# How the melting point of silicon responds to a change

Crystal and melt of silicon coexist at atmospheric pressure, $P_0=$ 101.3 kPa, and at $T_0=$ 1687 K. One condition or one parameter is now changed. Does the melting temperature $T_m$ rise or fall, and by how much? Each answer below starts from the Clausius–Clapeyron slope

$$m\equiv\frac{dT_m}{dP}=\frac{T_m}{L}\left(\frac{1}{\rho_l}-\frac{1}{\rho_s}\right),\tag{1}$$

where $L$ is the latent heat of melting per unit mass, and $\rho_l$ and $\rho_s$ are the densities of melt and crystal at coexistence.

## Comments on the formula

**Beside the symbols.** The letters $g$, $h$, $s$ and $v=1/\rho$ stand for Gibbs energy, enthalpy, entropy and volume per unit mass. The subscript $l$ marks the melt and the subscript $s$ the crystal. A capital $\Delta$ means melt minus crystal, so that $L=\Delta h$ and the bracket in (1) is $\Delta v$. A small $\delta$ means a change from the starting state $(T_0,P_0)$, and numerical slopes refer to that state. The mass fraction of crystal is $f$.

**Beside "coexist".** Three premises stand behind (1). The phases are in equilibrium at one temperature. Both are under the same hydrostatic pressure, with a flat interface between them. Both are pure, so the medium that transmits the pressure dissolves in neither. Change 4 drops the second premise and Change 5 the third.

**Beside the equals sign.** A mixture of the two phases has the Gibbs energy $g_l-f\,\Delta g$ per unit mass. At given temperature and pressure, melting lowers it if $\Delta g<0$ and freezing lowers it if $\Delta g>0$. Coexistence therefore requires $\Delta g=0$. Each phase obeys $dg=-s\,dT+v\,dP$, and $\Delta g$ stays zero along the melting line, so

$$0=-\Delta s\,dT_m+\Delta v\,dP.\tag{2}$$

Since $g=h-Ts$, the condition $\Delta g=0$ also gives $\Delta s=L/T_m$. Inserting this in (2) yields (1). Neither $L$ nor the densities were taken as constant, so (1) holds at each point of the line with the values at that point.

**Beside the sign.** The melt is the stable phase above $T_m$, so $\Delta g$ passes from positive to negative on heating. Its temperature derivative is $-\Delta s$, and a nonzero latent heat must therefore be positive. The sign of $m$ is then the sign of $\Delta v$. Equation (2) can be read as two moves. A pressure step at fixed temperature changes $\Delta g$ by $\Delta v\,\delta P$, which favours the denser phase. A temperature step then restores the balance. If the melt is the denser phase, compression favours the melt, and cooling is needed to bring the crystal back into equilibrium.

**Beside the bracket.** Define the freezing expansion as the fractional gain in volume when melt turns into crystal,

$$\varepsilon=\frac{v_s-v_l}{v_l}=\frac{\rho_l}{\rho_s}-1.$$

Then $\Delta v=-\varepsilon/\rho_l$, and (1) becomes

$$m=-\frac{\varepsilon T_m}{\rho_l L}=-\frac{T_m}{P_*},\qquad P_*=\frac{\rho_l L}{\varepsilon}.\tag{3}$$

The product $\rho_l L$ is the latent heat per unit volume of melt and has the dimension of a pressure. A substance that expands on freezing has $m<0$, and to first order its melting temperature drops by the fraction $\delta P/P_*$.

**Beside the numbers.** The calculations use a model of silicon whose melt is denser than its crystal. Its assumed parameters are $\rho_s=$ 2300 kg/m³, $\rho_l=$ 2550 kg/m³ and $L=$ 1800 kJ/kg. Every numerical result below belongs to this model. It has $\varepsilon=$ 10.9 %, $\Delta v=$ −42.6 cm³/kg and $\Delta s=$ 1067 J/(kg K). Its pressure scale is $P_*=$ 42.2 GPa, and its slope is

$m=$ −39.9 K/GPa.

## Comments on the response

### Beside $dP$. Change 1: the pressure over the melt

*Prediction.* Pumping the furnace down removes some of the advantage of the denser phase, so the melting point rises. Adding an insoluble gas, or placing the interface deeper in the melt, lowers it. One atmosphere is the fraction 2.4 × 10⁻⁶ of $P_*$, so a step of one atmosphere moves $T_m$ by that fraction of $T_0$.

*Calculation.* To first order $\delta T_m=m\,\delta P$. At a depth $H$ below the surface the melt adds the pressure $\rho_l a_g H$, with the gravitational acceleration $a_g=$ 9.81 m/s². The crystal at that depth is taken to carry the same hydrostatic pressure.

| Change | $\delta P$ (kPa) | $\delta T_m$ (mK) |
|---|---|---|
| Gas pressure lowered to 2 kPa | −99.3 | 3.97 |
| Gas pressure doubled | 101 | −4.05 |
| Interface at a depth of 0.3 m | 7.50 | −0.300 |

Pumping cannot remove more than $P_0$, so the first-order rise obtainable in this way is bounded by $-mP_0=$ 4.05 mK.

The shift of $T_m$ also displaces the interface. Let the temperature field be held fixed, rising from crystal to melt with an assumed gradient $G=$ 2 K/mm. The interface lies on the isotherm $T=T_m$ and moves by $\delta T_m/G$. For the pump-down in the table, the crystal advances into the melt by 2.0 µm.

### Beside $L$, $\rho_l$ and $\rho_s$. Change 2: one parameter of the model

*Prediction.* Compare model substances that share $T_0$ and differ in one parameter. A larger latent heat means a larger $\Delta s$, so less cooling offsets the same pressure step and the line is flatter. A denser melt widens the gap between the two volumes and steepens the line. A denser crystal narrows the gap and flattens it. The gap is the fraction $\varepsilon$ of the volume of the melt, so a fractional change of one density is magnified in the slope by a factor of order $1/\varepsilon$.

*Calculation.* For $\varepsilon>0$ we have $|m|=T_0(1/\rho_s-1/\rho_l)/L$. Its logarithmic differential is

$$\frac{d|m|}{|m|}=-\frac{dL}{L}+\frac{1}{\varepsilon}\,\frac{d\rho_l}{\rho_l}-\frac{1+\varepsilon}{\varepsilon}\,\frac{d\rho_s}{\rho_s}.\tag{4}$$

The table raises each quantity by 1 % and sets the linear estimate (4) beside a fresh evaluation of (1).

| Quantity raised | Change of $\lvert m\rvert$ by (4) (%) | Change of $\lvert m\rvert$ by (1) (%) | New $m$ (K/GPa) |
|---|---|---|---|
| $L$ | −1 | −0.990 | −39.6 |
| $\rho_l$ | 9.20 | 9.11 | −43.6 |
| $\rho_s$ | −10.2 | −10.1 | −35.9 |
| Both densities | −1 | −0.990 | −39.6 |

The two density coefficients in (4) add up to $-1$. An error common to both densities therefore passes into the slope without magnification, while an error in one of them is magnified. Lowering $\rho_l$ by the fraction $\varepsilon/(1+\varepsilon)$, here 9.80 %, makes the densities equal and the slope zero. Lowering it further makes the slope positive. No change of a positive $L$ can reverse the sign.

### Beside "slope". Change 3: a large pressure step

A finite step requires the change of $\Delta v$ and $\Delta s$ along the line. Let $\kappa$ be the isothermal compressibility, $\beta$ the volume expansion coefficient and $c$ the specific heat at constant pressure. With the Maxwell relation $(\partial s/\partial P)_T=-(\partial v/\partial T)_P$, each phase obeys

$$dv=v\beta\,dT-v\kappa\,dP,\qquad ds=\frac{c}{T}\,dT-v\beta\,dP.\tag{5}$$

*Prediction.* Suppose that the melt responds more strongly than the crystal to both pressure and temperature, so that $\Delta(v\kappa)>0$ and $\Delta(v\beta)>0$. Pressure then shrinks the melt more than the crystal, and so does the cooling that accompanies it along the line. Both effects widen the gap in volume. Pressure also takes more entropy from the melt than from the crystal, which reduces $\Delta s$. All three effects steepen the line, so the melting point falls by more than the tangent predicts unless the specific heats outweigh them.

*Calculation.* Along the line $dT=m\,dP$, and (5) gives

$$\frac{d\,\Delta v}{dP}=m\,\Delta(v\beta)-\Delta(v\kappa),\qquad \frac{d\,\Delta s}{dP}=\frac{m\,\Delta c}{T_m}-\Delta(v\beta).$$

Differentiating the quotient $m=\Delta v/\Delta s$ then gives

$$m'\equiv\frac{d^2T_m}{dP^2}=\frac{1}{\Delta s}\left[-\Delta(v\kappa)+2m\,\Delta(v\beta)-\frac{m^2\,\Delta c}{T_m}\right].\tag{6}$$

In a cubic crystal a hydrostatic pressure step produces three equal normal strains $e$, with $-\delta P=(C_{11}+2C_{12})e$. The volume strain is $3e$, so $1/\kappa_s=(C_{11}+2C_{12})/3$. The compiled values for silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated). The model assumes that they serve as isothermal constants at $T_0$, which gives $1/\kappa_s=$ 97.8 GPa. The further assumed parameters are $1/\kappa_l=$ 40 GPa, $\beta_s=$ 15 ppm/K, $\beta_l=$ 100 ppm/K, $c_s=$ 1000 J/(kg K) and $c_l=$ 950 J/(kg K).

The three terms of (6) contribute, in order, −5.02, −2.45 and 0.044 K/GPa². The specific heats oppose the other two terms without outweighing them, and $m'=$ −7.43 K/GPa² is negative, as predicted.

Take a step of 1 GPa, with the premise that no third phase appears. The tangent gives $\delta T_m=$ −39.9 K. The second-order formula $\delta T_m=m\,\delta P+\tfrac12m'(\delta P)^2$ gives −43.7 K. As a check, expand the difference of the Gibbs energies to second order with the help of (5):

$$\Delta g=-\Delta s\,\delta T+\Delta v\,\delta P-\frac{\Delta c}{2T_0}(\delta T)^2+\Delta(v\beta)\,\delta T\,\delta P-\frac{\Delta(v\kappa)}{2}(\delta P)^2.$$

The root of this polynomial that connects with the starting state lies at −43.8 K. In the second-order formula, the quadratic term is the fraction $m'\delta P/(2m)$ of the linear one. This fraction stays below 1 % for steps up to 108 MPa.

**Beside "integrate with constant $L$".** Holding $L$ and $\Delta v$ fixed in (1) gives $T_m=T_0\exp(-\delta P/P_*)$, and a shift of −39.5 K for the same step. The curvature of this line at the starting state is $T_0/P_*^2=$ 0.946 K/GPa², opposite in sign to that found from (6). With both $L$ and $\Delta v$ fixed, (1) makes $|m|$ proportional to $T_m$, so this line flattens as $T_m$ falls. The three parameters that fix the slope thus do not fix the curvature.

The plot below shows $\delta T_m$ against the pressure step for the tangent, the second-order formula and the line with constant $L$ and $\Delta v$, all for the same model and with the premise that no third phase appears. The three leave the starting state with the common slope $m=$ −39.9 K/GPa. The second-order curve then bends below the tangent, while the line with constant $L$ and $\Delta v$ bends slightly above it, so holding these two quantities fixed corrects the tangent in the wrong direction.

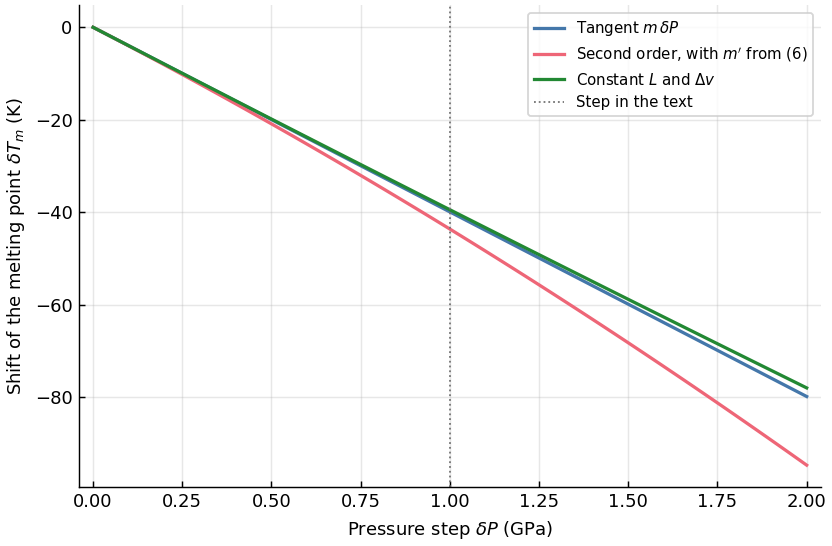

### Beside "the same pressure". Change 4: the crystal is compressed and the melt is not

*Prediction.* Pressure on the crystal raises $g_s$ and leaves $g_l$ as it was. The melt is favoured, and the melting point falls whichever phase is denser. Under a common pressure the two Gibbs energies rise together and their increases partly cancel. That cancellation is now absent, so the fall per unit pressure is larger in the model than in Change 1.

*Calculation.* Let each phase be hydrostatic at its own pressure. Equilibrium against transfer of mass requires $g_l(T,P_l)=g_s(T,P_s)$, and (2) is replaced by

$$\Delta s\,dT_m=v_l\,dP_l-v_s\,dP_s.\tag{7}$$

Equal pressure steps recover (1). At fixed $P_l$ the slope is $-T_0/(\rho_sL)=$ −407 K/GPa. This is $m$ multiplied by $(1+\varepsilon)/\varepsilon=$ 10.2.

A curved interface supplies such a pressure difference. Take a crystal sphere of radius $r$ in melt at $P_0$. Let the interface be isotropic, with a constant tension $\gamma$ equal to its free energy per unit area. Laplace's law gives $P_s-P_l=2\gamma/r$, and to first order (7) yields

$$\delta T_m=-\frac{2\gamma T_0}{\rho_sL\,r}.\tag{8}$$

For an assumed $\gamma=$ 0.4 J/m² and $r=$ 500 nm, the excess pressure is 1.60 MPa and the shift is −0.652 K. The same pressure applied to both phases would give −0.0639 K.

The work of forming the sphere confirms (8). At an undercooling $u=T_0-T$, each unit volume of crystal lowers the Gibbs energy by $\rho_s\Delta s\,u$ to first order, so the work is

$$W=4\pi r^2\gamma-\tfrac43\pi r^3\rho_s\,\Delta s\,u.$$

Setting $dW/dr=0$ gives $u=2\gamma/(\rho_s\Delta s\,r)$, in agreement with (8). There $d^2W/dr^2=-8\pi\gamma$, so the equilibrium is unstable at fixed temperature: a slightly smaller sphere melts and a slightly larger one grows.

### Beside "pure". Change 5: the added gas dissolves in the melt

*Prediction.* A gas that enters the melt but not the crystal adds entropy of mixing to the melt and lowers the chemical potential of silicon there. Compression also favours the melt when $\varepsilon>0$. The two effects have the same sign, so a soluble gas lowers the melting point more than an insoluble gas at the same pressure.

*Calculation.* Start from the pure melt at $P_0$ and add the gas with partial pressure $\delta P$. Assume Henry's law, $x=K\,\delta P$, for the atomic fraction $x$ of solute in the melt, and an ideal dilute solution. With $M=$ 28.085 amu as the mass of a silicon atom, the chemical potential of silicon per unit mass in the melt becomes

$$g_l+\frac{k_BT}{M}\ln(1-x).$$

To first order, the balance with the crystal is $\Delta s\,\delta T_m=\Delta v\,\delta P-k_BT_0x/M$. Hence

$$\frac{dT_m}{dP}=m\left(1+\frac{K}{K_*}\right),\qquad K_*=-\frac{M\,\Delta v}{k_BT_0}.\tag{9}$$

The model has $K_*=$ 8.53 × 10⁻⁵ MPa⁻¹. A gas that dissolves to 8.65 atomic ppm per atmosphere therefore doubles the slope. For an assumed $K=$ 0.0002 MPa⁻¹, adding 100 kPa shifts the melting point by −13.4 mK, against −3.99 mK for an insoluble gas. A freezing expansion deduced from this shift by (3) would be too large by the factor 3.34.

### Beside "at given pressure". Change 6: the volume is fixed

*Prediction.* Fill a rigid, sealed vessel completely with melt at $(T_0,P_0)$ and withdraw heat slowly. The first crystal needs more room than the melt it replaces, so the pressure rises. By (1) the melting point then falls, and further freezing needs further cooling. Freezing is spread over a range of temperature.

*Calculation.* Let the crystal remain surrounded by melt, so that the phases share one pressure. The mean specific volume $v_l-f\,\Delta v$ is constant. At $f=0$, with (5) and $dT=m\,dP$, this condition reads

$$v_l(\beta_lm-\kappa_l)\,dP-\Delta v\,df=0.$$

Using $\Delta v=-\varepsilon v_l$ and (3), we obtain

$$\frac{dP}{df}=\frac{\varepsilon}{\kappa_l-\beta_lm},\qquad \frac{dT_m}{df}=-\frac{\varepsilon^2T_0}{\rho_lL\,(\kappa_l-\beta_lm)}.\tag{10}$$

The two terms of $\kappa_l-\beta_lm$ are the two ways in which the melt makes room: it is compressed, and it contracts as it cools. To first order in $f$, freezing 1 % of the mass raises the pressure by 37.5 MPa and shifts the melting point by −1.50 K. This pressure lies within the linear range found in Change 3.

The freezing expansion enters the numerator of the temperature shift twice, once in producing the pressure and once in converting pressure to temperature. A substance that shrinks on freezing would have a falling pressure and a positive slope. Its melting point would therefore also fall, provided that $\kappa_l>\beta_lm$.

### Beside "equilibrium". Change 7: the mixture is compressed without exchange of heat

*Prediction.* Take crystal and melt together in an insulated container and compress them reversibly. With positive expansion coefficients, compression at fixed $f$ warms the mixture, while the melting point falls. Both effects leave the mixture above its melting point. Crystal therefore melts until the latent heat absorbed has cooled the mixture to the new $T_m$.

*Calculation.* Let a bar denote the mass-weighted mean over the phases, as in $\bar c=(1-f)c_l+fc_s$. The mean entropy $s_l-f\,\Delta s$ is constant, and (5) gives

$$\frac{\bar c}{T}\,dT-\overline{v\beta}\,dP-\Delta s\,df=0.$$

At fixed $f$ the temperature would rise with the slope $a=T_0\,\overline{v\beta}/\bar c$. While both phases are present in equilibrium, the slope must instead be $m$. Inserting $dT=m\,dP$ and $\Delta s=L/T_0$ gives

$$\frac{df}{dP}=-\frac{\bar c\,(a-m)}{L}.\tag{11}$$

For a starting fraction $f=$ 0.5, the model has $a=$ 39.6 K/GPa. A step of 50 MPa, again within the linear range of Change 3, would shift the temperature by 1.98 K at fixed $f$. In equilibrium it melts 0.215 % of the total mass and shifts the temperature by −2.00 K. Each phase of the model warms when it is compressed adiabatically by itself, yet the two together cool, because their temperature is held on a melting line of negative slope.